\section*{Chemical and isotope diffusivity of gallium in heavily doped germanium}

A germanium layer contains the acceptor isotopes ${}^{69}$Ga and ${}^{71}$Ga with concentrations $C_{69}(x,t)$ and $C_{71}(x,t)$. Their sum is the doping $C=C_{69}+C_{71}$. Two diffusivities are defined at the same temperature and the same doping. The isotope diffusivity $D_{\mathrm{iso}}$ describes the exchange of the isotopes at uniform $C$, and the chemical diffusivity $D_{\mathrm{chem}}$ describes the flux of all gallium down a gradient of $C$:
\begin{equation}
J_i=-D_{\mathrm{iso}}\frac{\partial C_i}{\partial x}\quad\left(\frac{\partial C}{\partial x}=0\right),
\qquad
J_{69}+J_{71}=-D_{\mathrm{chem}}\frac{\partial C}{\partial x}.
\label{eq:def}
\end{equation}
The index $i$ stands for 69 or 71. The derivation below yields the ratio $h=D_{\mathrm{chem}}/D_{\mathrm{iso}}$ as a function of $C$ and the intrinsic carrier concentration $n_i$.

\subsection*{Premises and conventions}

The elementary charge is $e>0$, the electrostatic potential is $\phi$, and a species of charge number $q$ carries the charge $qe$. The temperature $T$ is uniform. The model rests on these premises.

\begin{enumerate}
\item Each substitutional gallium atom is a singly ionised acceptor, Ga$^-$. Both isotopes have the same binding constants and the same jump rates.
\item Gallium moves as a pair with a vacancy. Pairs of charge number $q$ have the diffusivity $d_q$. Each pair species is driven by its own concentration gradient and by the electric field.
\item The pairs are in local equilibrium with substitutional gallium, neutral vacancies and holes. The concentration of neutral vacancies is uniform and constant.
\item Pairs are so dilute that $C_i$ counts the substitutional atoms, and the charge of pairs and free vacancies is left out of the charge balance.
\item Electrons and holes are in equilibrium and obey Boltzmann statistics, with $n_i$ independent of position and doping.
\item The layer is locally neutral. This premise is replaced by Poisson's equation in a later section, which gives the length scale on which it holds.
\end{enumerate}

With $\phi=0$ where $p=n_i$, premise 5 reads
\begin{equation}
p=n_i\,e^{-e\phi/k_BT},\qquad n=n_i\,e^{e\phi/k_BT},\qquad pn=n_i^2 .
\label{eq:carriers}
\end{equation}
Taking the logarithm of $p$ and differentiating gives the field in terms of the hole concentration:
\begin{equation}
\frac{e}{k_BT}\frac{\partial\phi}{\partial x}=-\frac{\partial\ln p}{\partial x}.
\label{eq:field}
\end{equation}

\subsection*{Step 1: the flux of one isotope}

A pair of charge number $q$ forms by the reaction
\begin{equation}
\mathrm{Ga}^-+V^0+(q+1)\,h^+\;\rightleftharpoons\;(\mathrm{Ga}V)^q ,
\end{equation}
in which $h^+$ is a hole. The charge balances, since $-1+(q+1)=q$. A negative coefficient means that holes are released. The law of mass action, with the uniform vacancy concentration absorbed in the constant $K_q$, gives the pair concentration
\begin{equation}
P_{i,q}=K_q\,C_i\,p^{\,q+1}.
\label{eq:pair}
\end{equation}

The pair flux consists of diffusion and drift. With the Einstein relation between mobility and diffusivity it is
\begin{equation}
J_{i,q}=-d_q\left(\frac{\partial P_{i,q}}{\partial x}+q\,P_{i,q}\,\frac{e}{k_BT}\frac{\partial\phi}{\partial x}\right)
=-d_q\left(\frac{\partial P_{i,q}}{\partial x}-q\,P_{i,q}\frac{\partial\ln p}{\partial x}\right),
\label{eq:pairflux}
\end{equation}
where the second form uses (\ref{eq:field}). Differentiating (\ref{eq:pair}) by the product rule yields
\begin{equation}
\frac{\partial P_{i,q}}{\partial x}=K_q\,p^{\,q+1}\left(\frac{\partial C_i}{\partial x}+(q+1)\,C_i\frac{\partial\ln p}{\partial x}\right).
\end{equation}
Inserted in (\ref{eq:pairflux}), the term with $q+1$ from the pair concentration and the term with $-q$ from the drift add up to one:
\begin{equation}
J_{i,q}=-d_qK_q\,p^{\,q+1}\left(\frac{\partial C_i}{\partial x}+C_i\frac{\partial\ln p}{\partial x}\right).
\end{equation}
The bracket no longer contains $q$. A neutral pair, which feels no field, has the same bracket as a charged one, because its concentration follows the hole concentration. The sum over all charge states therefore keeps the bracket and collects the prefactors:
\begin{equation}
J_i=-D(p)\left(\frac{\partial C_i}{\partial x}+C_i\frac{\partial\ln p}{\partial x}\right),
\qquad
D(p)=\sum_q D_q\left(\frac{p}{n_i}\right)^{q+1},
\label{eq:isoflux}
\end{equation}
with $D_q=d_qK_qn_i^{\,q+1}$, the contribution of charge state $q$ at $p=n_i$. Since $n=n_i^2/p$, the same diffusivity can be written as a function of $n$.

\subsection*{Step 2: the response of the holes to doping}

Neutrality requires $p-n=C$. With $n=n_i^2/p$ this becomes $p^2-Cp-n_i^2=0$. The product of the two roots is $-n_i^2$, so one root is positive:
\begin{equation}
p=\frac{C+S}{2},\qquad S=\sqrt{C^2+4n_i^2}.
\label{eq:p}
\end{equation}
The electron concentration is $n=p-C=(S-C)/2$, and hence $S=p+n$. Differentiation of (\ref{eq:p}) uses $dS/dC=C/S$:
\begin{equation}
\frac{dp}{dC}=\frac12\left(1+\frac{C}{S}\right)=\frac{S+C}{2S}=\frac{p}{S},
\qquad\text{so}\qquad
\frac{d\ln p}{dC}=\frac1S .
\label{eq:dlnp}
\end{equation}
The chain rule turns (\ref{eq:isoflux}) into a flux law that contains concentrations of gallium and $n_i$:
\begin{equation}
J_i=-D(p)\left(\frac{\partial C_i}{\partial x}+\frac{C_i}{S}\frac{\partial C}{\partial x}\right).
\label{eq:coupled}
\end{equation}

\subsection*{Step 3: isotope exchange at uniform doping}

Let $C$ be uniform while $C_{69}$ and $C_{71}$ vary in opposite directions. By (\ref{eq:p}) the hole concentration is uniform, and by (\ref{eq:field}) the field vanishes. The second term of (\ref{eq:coupled}) is zero, and
\begin{equation}
J_i=-D(p)\frac{\partial C_i}{\partial x},\qquad D_{\mathrm{iso}}=D(p).
\label{eq:diso}
\end{equation}
The two fluxes add up to $-D\,\partial C/\partial x=0$, so $C$ stays uniform during the exchange. The coefficient $D(p)$ is then constant, and the continuity equation becomes
\begin{equation}
\frac{\partial C_i}{\partial t}=D(p)\frac{\partial^2C_i}{\partial x^2}.
\end{equation}
No small amplitude was assumed here. The equation covers a sharp step from one isotope to the other as well as a weak modulation.

\subsection*{Step 4: relaxation of the doping}

Adding (\ref{eq:coupled}) for both isotopes gives the flux of all gallium:
\begin{equation}
J_{69}+J_{71}=-D(p)\left(1+\frac{C}{S}\right)\frac{\partial C}{\partial x}.
\end{equation}
Comparison with (\ref{eq:def}) yields $D_{\mathrm{chem}}=D(p)(1+C/S)$. Division by $D_{\mathrm{iso}}$ from (\ref{eq:diso}) gives the result:
\begin{equation}
h=\frac{D_{\mathrm{chem}}}{D_{\mathrm{iso}}}=1+\frac{C}{\sqrt{C^2+4n_i^2}}=\frac{2p}{p+n}.
\label{eq:h}
\end{equation}
The function $D(p)$ has cancelled, so the ratio does not depend on which pair charge states carry the gallium. For $C\ll n_i$ the ratio tends to 1, and for $C\gg n_i$ it tends to 2.

The doping relative to the intrinsic concentration, $C/n_i$, is varied in the figure, which shows the ratio $h$ from (\ref{eq:h}) between its two limits; no other parameter enters. The curve is halfway between the limits at $C/n_i=$ 1.15, so the change from one regime to the other takes place where the doping is comparable to $n_i$.

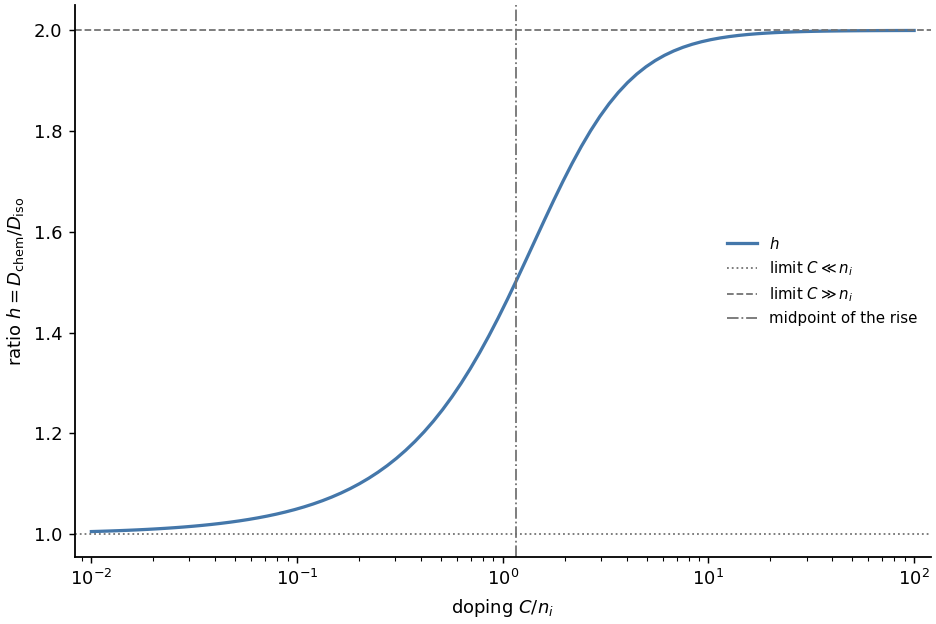

The doping obeys the nonlinear equation
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(h\,D(p)\frac{\partial C}{\partial x}\right).
\end{equation}
Write $C=C_0+\delta C$ with uniform $C_0$ and small $\delta C$. The gradient is already of first order in $\delta C$, so the coefficient may be taken at $C_0$, and to first order
\begin{equation}
\frac{\partial\,\delta C}{\partial t}=h(C_0)\,D(p_0)\,\frac{\partial^2\delta C}{\partial x^2},
\label{eq:lin}
\end{equation}
where $p_0$ is the hole concentration at $C_0$. A small gradient of the doping thus relaxes with $hD$.

\subsection*{Step 5: both processes in one diffusion matrix}

Equation (\ref{eq:coupled}) for the two isotopes can be written as
\begin{equation}
\begin{pmatrix}J_{69}\\J_{71}\end{pmatrix}
=-D(p)\begin{pmatrix}1+C_{69}/S & C_{69}/S\\ C_{71}/S & 1+C_{71}/S\end{pmatrix}
\frac{\partial}{\partial x}\begin{pmatrix}C_{69}\\C_{71}\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Applied to the vector $(1,-1)$, the matrix returns the same vector, with eigenvalue 1. Applied to $(C_{69},C_{71})$, it returns that vector multiplied by $1+C/S=h$. The first eigenvector exchanges isotopes at fixed doping. The second changes the doping at fixed isotope composition. For small deviations from a uniform layer, any initial profile is a sum of these two modes, which decay independently with the diffusivities $D$ and $hD$.

The off-diagonal elements have a direct meaning. A gradient of ${}^{71}$Ga drives a flux of ${}^{69}$Ga even where ${}^{69}$Ga itself is uniform, because the gradient changes the hole concentration and sets up a field.

\subsection*{Step 6: the length scale of neutrality}

Now drop premise 6 and consider a small modulation $\delta C=a\cos kx$ on a uniform doping $C$. Let $\psi=\delta p/p$ be the relative change of the hole concentration. To first order, (\ref{eq:carriers}) gives $\delta\phi=-(k_BT/e)\psi$ and $\delta n=-n\psi$, so that $\delta p-\delta n=S\psi$. Poisson's equation with permittivity $\varepsilon$ is
\begin{equation}
\varepsilon\frac{\partial^2\phi}{\partial x^2}=-e\,(p-n-C).
\end{equation}
For the modulation, the second derivative multiplies by $-k^2$, and the equation becomes
\begin{equation}
\frac{\varepsilon k_BT}{e}\,k^2\psi=-e\,(S\psi-\delta C),
\qquad\text{so}\qquad
\psi=\frac{\delta C}{S\,(1+k^2\lambda^2)},
\quad
\lambda=\sqrt{\frac{\varepsilon k_BT}{e^2S}} .
\end{equation}
The length $\lambda$ is the screening length of the carriers. Summing (\ref{eq:isoflux}) over the isotopes and inserting the flux in the continuity equation gives, to first order,
\begin{equation}
\frac{\partial\,\delta C}{\partial t}=-k^2D\,(\delta C+C\psi)=-k^2D\,h_k\,\delta C,
\qquad
h_k=1+\frac{C/S}{1+k^2\lambda^2}.
\label{eq:hk}
\end{equation}
For $k\lambda\to0$ the factor $h_k$ tends to $h$, which recovers (\ref{eq:h}). At finite $k$ the factor is smaller than $h$, since the carriers follow the doping incompletely. Isotope exchange at uniform doping creates no space charge, so its diffusivity $D$ is unaffected.

\subsection*{Numerical illustration}

Consider a model germanium layer at 973 K with a mean gallium concentration of 1.5 × 10¹⁹ cm$^{-3}$, half of it ${}^{69}$Ga and half ${}^{71}$Ga. The intrinsic concentration is assumed to be 5 × 10¹⁸ cm$^{-3}$. From (\ref{eq:p}) and (\ref{eq:h}),
\begin{equation}
p=\frac{C+\sqrt{C^2+4n_i^2}}{2},\qquad h=1+\frac{C}{\sqrt{C^2+4n_i^2}},
\end{equation}
the hole concentration is 1.65 × 10¹⁹ cm$^{-3}$ and the ratio is $h=$ 1.832.

For the absolute diffusivities, the model has pairs with $q=-1$ and $q=-2$. Their contributions at $p=n_i$ are assumed to be $D_{-1}=$ 1.5 × 10⁻¹⁵ cm$^2$/s and $D_{-2}=$ 10⁻¹⁵ cm$^2$/s. Equation (\ref{eq:isoflux}) then reads $D=D_{-1}+D_{-2}\,n_i/p$. It gives an isotope diffusivity of 1.80 × 10⁻¹⁵ cm$^2$/s and a chemical diffusivity of 3.30 × 10⁻¹⁵ cm$^2$/s.

Two layers with these mean values are annealed for 3600 s. In the first, the isotopes are modulated in opposite phase with a wavelength $\Lambda$ of 200 nm at uniform doping. In the second, the doping has a small modulation of the same wavelength at fixed isotope composition. With $k=2\pi/\Lambda$, the remaining fractions of the initial amplitudes are
\begin{equation}
r_{\mathrm{iso}}=e^{-k^2Dt},\qquad r_{\mathrm{chem}}=e^{-k^2hDt}=r_{\mathrm{iso}}^{\,h}.
\end{equation}
The isotope modulation retains 52.7 percent of its amplitude, and the doping modulation retains 30.9 percent.

The neutrality premise is checked with the static dielectric constant of germanium, 16.2 (compiled value at 300 K, Ioffe Institute), which the model assumes to hold at the anneal temperature too. The screening length is 2.04 nm, and (\ref{eq:hk}) gives $h_k=$ 1.829. This lies 0.19 percent below $h$. In this model layer, a diffusivity read from the decay of the doping modulation must therefore be divided by $h=$ 1.832 to obtain the diffusivity of isotope exchange.